# Symbol error rate of equally spaced multilevel cells

## Statement

A memory cell stores one of $L\ge 2$ equiprobable levels. On the bit line the mean signals of the levels are equally spaced, and the lowest and the highest mean lie a window $W$ apart. Each level has the same Gaussian spread with standard deviation $s$, and each reference lies midway between two neighbouring means. The probability that a read returns a wrong level is

$$
P_e = 2\left(1-\frac1L\right) Q\!\left(\frac{W}{2(L-1)\,s}\right),
\qquad
Q(x)=\frac{1}{\sqrt{2\pi}}\int_x^\infty e^{-u^2/2}\,du .
$$

Here $Q$ is the upper-tail probability of a Gaussian variable with zero mean and unit variance. Since $Q(x)=\tfrac12\,\mathrm{erfc}(x/\sqrt2)$, an equivalent form is

$$
P_e=\left(1-\frac1L\right)\mathrm{erfc}\!\left(\frac{W}{2\sqrt2\,(L-1)\,s}\right).
$$

**Three-level DRAM cell.** For $L=3$, a bit-line window of 200 mV and a total spread of 12 mV, the argument of $Q$ is 4.17 and the symbol error probability is 2.06 × 10⁻⁵.

## Conventions and premises

1. **Levels.** The means are $\mu_k=\mu_1+(k-1)W/(L-1)$ for $k=1,\dots,L$. The window $W$ is measured between the outermost means, so it contains $L-1$ spacings.
2. **Data.** Each level is stored with probability $1/L$.
3. **Spread.** When level $k$ is stored, the read signal is $v=\mu_k+n$, where $n$ is Gaussian with zero mean and standard deviation $s$, the same for every $k$.
4. **References.** There are $L-1$ references, $r_k=(\mu_k+\mu_{k+1})/2$ for $k=1,\dots,L-1$.
5. **Decision.** The read returns level $k$ if $r_{k-1}<v\le r_k$, with $r_0=-\infty$ and $r_L=+\infty$.

The decision depends on the differences $v-r_k$. A fluctuation that shifts all references together during a read can therefore be counted in $n$, provided that the resulting total deviation still satisfies premise 3. In this sense $s$ is the total spread.

Half the spacing between neighbouring means is denoted by

$$
a=\frac{W}{2(L-1)} .
$$

Premises 1 and 4 give $r_k=\mu_k+a=\mu_{k+1}-a$. Every reference is thus at distance $a$ from the mean on either side of it. In this notation the statement reads $P_e=2(1-1/L)\,Q(a/s)$.

## First proof: tails counted by stored level

This proof fixes the stored level, finds the part of its distribution that lies outside the correct decision interval, and averages over the levels.

**Step 1: one tail.** The probability that the signal exceeds its mean by more than $a$ is

$$
\Pr(n>a)=\frac{1}{s\sqrt{2\pi}}\int_a^\infty e^{-n^2/(2s^2)}\,dn .
$$

The substitution $u=n/s$ turns this into $Q(a/s)$. The density is even in $n$, so $\Pr(n<-a)=Q(a/s)$ as well.

**Step 2: outermost levels.** Level 1 has a reference above it and none below. It is misread when $n>a$, which has probability $Q(a/s)$. Level $L$ has a reference below it and none above. It is misread when $n<-a$, which has the same probability.

**Step 3: inner levels.** A level with $1<k<L$ has a reference on each side. It is misread when $n>a$ or $n<-a$. These events are disjoint, so their probabilities add to $2Q(a/s)$. For $L=2$ there are no inner levels.

**Step 4: average.** There are two outermost levels and $L-2$ inner levels, each with weight $1/L$. Hence

$$
P_e=\frac1L\left[2\,Q\!\left(\frac as\right)+(L-2)\,2\,Q\!\left(\frac as\right)\right]
=\frac{2(L-1)}{L}\,Q\!\left(\frac as\right).
$$

Inserting $a=W/[2(L-1)]$ gives the stated result. $\blacksquare$

## Second proof: probability flux counted by reference

This proof lets the variance grow from zero to $s^2$ and follows the probability that leaves the correct decision intervals. The variance is a mathematical parameter $\tau$ with the unit of a squared voltage. The means and the references stay fixed while it changes.

**Step 1: a conservation law.** Let $y=v-\mu_k$ be the deviation from the stored mean. At variance $\tau$ its density is

$$
p(y,\tau)=\frac{1}{\sqrt{2\pi\tau}}\,e^{-y^2/(2\tau)} .
$$

Differentiation gives

$$
\frac{\partial p}{\partial\tau}
=\left(\frac{y^2}{2\tau^2}-\frac1{2\tau}\right)p
=\frac12\frac{\partial^2p}{\partial y^2}.
$$

This is a conservation law, $\partial p/\partial\tau=-\partial j/\partial y$, with the flux

$$
j(y,\tau)=-\frac12\frac{\partial p}{\partial y}=\frac{y}{2\tau}\,p(y,\tau).
$$

The flux is positive for $y>0$ and negative for $y<0$, so it points away from the mean on both sides.

**Step 2: loss from a decision interval.** Let the correct interval of level $k$ run from $y_-$ to $y_+$, and let $C_k(\tau)$ be the probability inside it. Then

$$
\frac{dC_k}{d\tau}=\int_{y_-}^{y_+}\frac{\partial p}{\partial\tau}\,dy
=j(y_-,\tau)-j(y_+,\tau).
$$

The derivative may be taken under the integral. For $0<\tau_1\le\tau\le\tau_2$ the magnitude of $\partial p/\partial\tau$ is bounded by

$$
\frac{1}{\sqrt{2\pi\tau_1}}\left(\frac{y^2}{2\tau_1^2}+\frac{1}{2\tau_1}\right)e^{-y^2/(2\tau_2)},
$$

which is integrable over all $y$ and does not depend on $\tau$.

**Step 3: flux through the references.** A reference above the stored mean lies at $y=+a$, and one below it lies at $y=-a$. Through either of them the outward flux is

$$
J(\tau)=\frac{a}{2\tau\sqrt{2\pi\tau}}\,e^{-a^2/(2\tau)} .
$$

At an infinite end of an interval the flux vanishes. Each of the $L-1$ references borders two decision intervals. It receives an outward flux $J$ from the level below when that level is stored, and an outward flux $J$ from the level above when that one is stored. With the weight $1/L$ for each stored level, the error probability $P_e(\tau)=1-\frac1L\sum_kC_k(\tau)$ obeys

$$
\frac{dP_e}{d\tau}=\frac{2(L-1)}{L}\,J(\tau).
$$

**Step 4: starting value.** An error requires $|y|\ge a$. The variance of $y$ is $\tau$, so Chebyshev's inequality gives $P_e(\tau)\le\tau/a^2$. Therefore $P_e(\tau)\to0$ as $\tau\to0^+$.

**Step 5: integration over the variance.** Integrating from a small positive variance to $s^2$, and then letting the lower limit go to zero, gives

$$
P_e=\frac{2(L-1)}{L}\int_0^{s^2}\frac{a}{2\tau\sqrt{2\pi\tau}}\,e^{-a^2/(2\tau)}\,d\tau .
$$

Substitute $u=a/\sqrt\tau$, for which $du=-\tfrac12a\,\tau^{-3/2}d\tau$. The limits $\tau=0$ and $\tau=s^2$ become $u=\infty$ and $u=a/s$. Reversing the limits absorbs the minus sign:

$$
P_e=\frac{2(L-1)}{L}\,\frac1{\sqrt{2\pi}}\int_{a/s}^{\infty}e^{-u^2/2}\,du
=2\left(1-\frac1L\right)Q\!\left(\frac{W}{2(L-1)s}\right).\qquad\blacksquare
$$

## What each route assumes

Both routes use the five premises above. They differ in where the Gaussian form enters and in what else is needed.

**The first route** works at one fixed spread. It needs the probabilities of the two tails beyond $\pm a$ and the additivity of disjoint events. The Gaussian form enters when these tails are evaluated. If the deviation has another continuous distribution, still the same for every level, the same count gives

$$
P_e=\left(1-\frac1L\right)\left[\Pr(n>a)+\Pr(n<-a)\right].
$$

If the deviations are Gaussian but level $k$ has its own spread $s_k$, and the references stay at the midpoints, Steps 2 to 4 give

$$
P_e=\frac1L\left[Q\!\left(\frac a{s_1}\right)+2\sum_{k=2}^{L-1}Q\!\left(\frac a{s_k}\right)+Q\!\left(\frac a{s_L}\right)\right].
$$

**The second route** uses a whole family of Gaussian densities, with variances from zero to $s^2$. It needs three further facts, each shown in the proof: the densities obey the diffusion equation, the flux vanishes at infinity, and the error probability tends to zero with the variance. It does not assume that charge or voltage in the cell diffuses during a read, because $\tau$ labels members of a family of distributions and is not time.

The first route integrates over the signal at fixed variance and counts by level. The second integrates over the variance at fixed references and counts by reference. Neither takes the other's result as an input.

Neither route assumes that different cells fluctuate independently, since $P_e$ refers to one read of one cell.

## The three-level DRAM cell

With $L=3$ the spacing is $W/2$, which is 100 mV, and the half spacing $a$ is 50 mV. Measured from the lowest mean, the decision scheme is as follows.

| Stored level | Mean (mV) | Correct interval (mV) | Error probability |
|---|---:|---|---:|
| 1 | 0 | up to 50 | 1.55 × 10⁻⁵ |
| 2 | 100 | 50 to 150 | 3.09 × 10⁻⁵ |
| 3 | 200 | above 150 | 1.55 × 10⁻⁵ |

The mean of the last column is $P_e=\tfrac43Q(a/s)$, or 2.06 × 10⁻⁵. The middle level contributes half of all errors, because two of the four tails belong to it.

For 10⁶ cells, each storing the three levels with equal probability, the expected number of wrong symbols in one read of every cell is 20.6. This follows from the linearity of the expectation and holds for correlated cells too.

## Consequences

**Number of levels at fixed window.** When $L$ grows at fixed $W$ and $s$, the prefactor $2(1-1/L)$ rises and the argument of $Q$ falls. Since $Q$ is a decreasing function, both changes raise $P_e$. For the window and the spread of the DRAM cell:

| $L$ | Argument of $Q$ | $P_e$ |
|---:|---:|---:|
| 2 | 8.33 | 3.93 × 10⁻¹⁷ |
| 3 | 4.17 | 2.06 × 10⁻⁵ |
| 4 | 2.78 | 0.00410 |

**Limit of large spread.** As $s\to\infty$, $Q(a/s)\to\tfrac12$ and $P_e\to1-1/L$. This equals the error probability of a uniformly random guess among $L$ levels.

The error probability climbs steeply while the spread is small and flattens when it is large, and at every spread shown it is higher for more levels. The curves give $P_e$ against $s$ for $L=2$, 3 and 4 at a fixed window of 200 mV, and the vertical line marks the given spread of 12 mV.

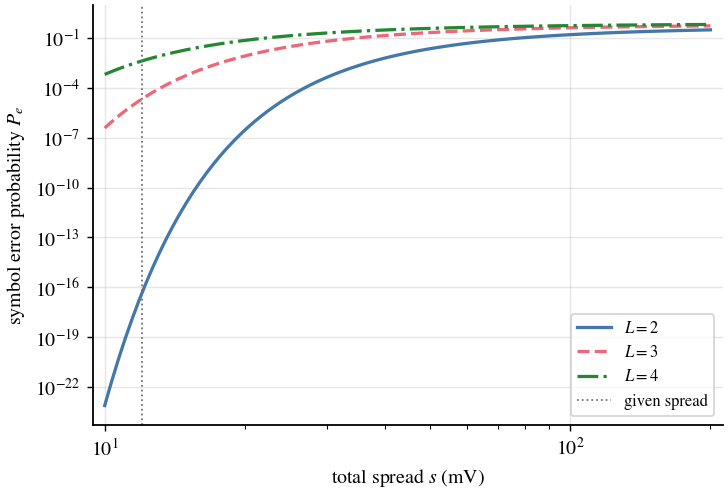

**Sensitivity to the spread.** Write $x=a/s$ and $\varphi(x)=e^{-x^2/2}/\sqrt{2\pi}$. Because $dQ/dx=-\varphi$ and $dx/ds=-x/s$,

$$
\frac{d\ln P_e}{d\ln s}=\frac{x\,\varphi(x)}{Q(x)} .
$$

For $x>0$ the factor $u/x$ exceeds 1 throughout $u>x$, so

$$
Q(x)<\int_x^\infty\frac ux\,\varphi(u)\,du=\frac{\varphi(x)}x .
$$

The logarithmic sensitivity is therefore larger than $x^2$. In the three-level cell it is 18.3, while $x^2$ is 17.4.

**Spread allowed by an error target.** For a target $P_t$ with $0<P_t<1-1/L$, inversion of the result gives

$$
s_t=\frac{W}{2(L-1)\,x_t},\qquad Q(x_t)=\frac{L\,P_t}{2(L-1)} .
$$

The root $x_t$ is unique because $Q$ decreases strictly. For $L=3$ and a target of 10⁻⁹, $x_t$ is 6.04. At the given window the spread may then be at most 8.27 mV, less than the given spread. If the spread keeps its given value instead, the required window is $2(L-1)s\,x_t$, or 290 mV.

**Common reference offset.** Let all references move by the same amount $\delta$, with $|\delta|<a$. At each reference one neighbouring mean is now at distance $a-\delta$ and the other at distance $a+\delta$. Counting the two tails at each of the $L-1$ references gives

$$
P_e(\delta)=\left(1-\frac1L\right)\left[Q\!\left(\frac{a-\delta}s\right)+Q\!\left(\frac{a+\delta}s\right)\right].
$$

Its derivative is

$$
\frac{dP_e}{d\delta}=\frac1s\left(1-\frac1L\right)\left[\varphi\!\left(\frac{a-\delta}s\right)-\varphi\!\left(\frac{a+\delta}s\right)\right],
$$

which is positive for $0<\delta<a$, since $a-\delta$ is then smaller than $a+\delta$. The expression is even in $\delta$, so the midpoint setting gives the smallest error among these common offsets. For the three-level cell an offset of 5 mV raises the symbol error probability from 2.06 × 10⁻⁵ to 6.05 × 10⁻⁵, a factor of 2.93.